# One site, one shared total

An oxygen site in an oxide can hold its atom or be vacant, and a vacancy can keep two, one or no electrons. At temperature $T$, a state costing energy $E$ more than the filled site has relative weight $e^{-E/kT}$, where $k$ is Boltzmann's constant. Panel (a) draws these weights as lengths, with the filled site as the unit.

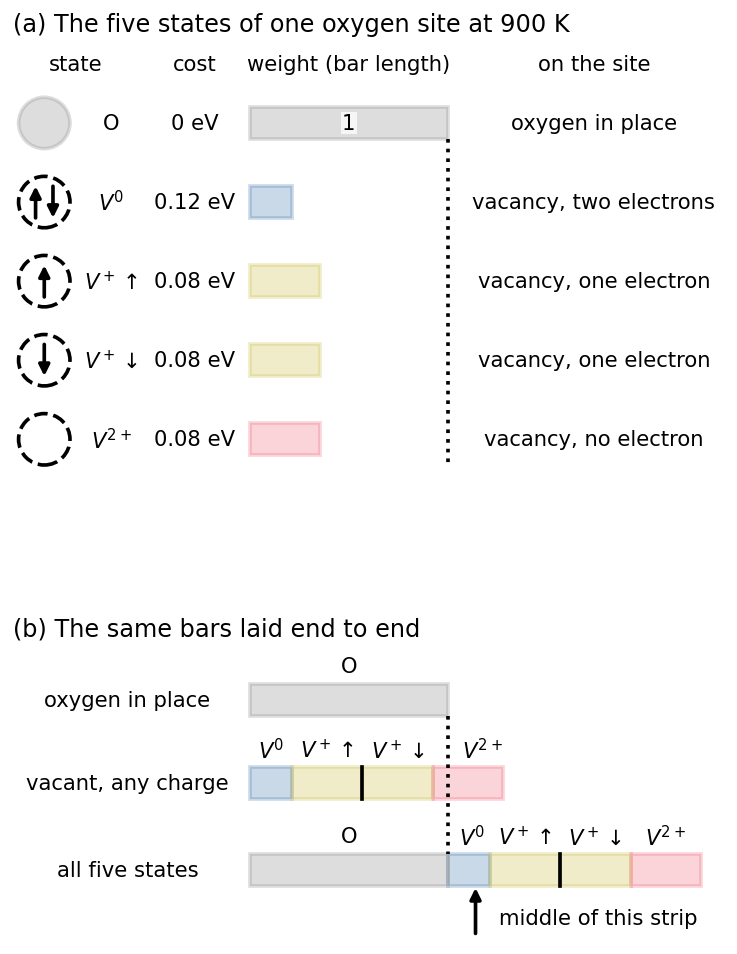

Each vacancy state alone is less likely than oxygen in place. To compare *vacant* with *filled*, join the four coloured bars, as in the middle strip of (b). Its length in grey bars, $W$, is the number of vacancies per site given by the dilute law, which takes weights for probabilities. See where the strip ends relative to the dotted line: the law predicts more vacancies than sites. Spin decides this here. Take out one yellow segment, close the gap, and the strip no longer reaches the line.

The bottom strip adds the filled state. Probabilities are now shares of one whole, so the vacant fraction is

$$X=\frac{W}{1+W}.$$

This can never exceed 1. The arrow halves the strip; the colour it meets tells you which condition, filled or vacant, is the more common.

The costs come from a model with independent sites and a freely chosen Fermi level. They illustrate the counting, not a layer that doping could produce.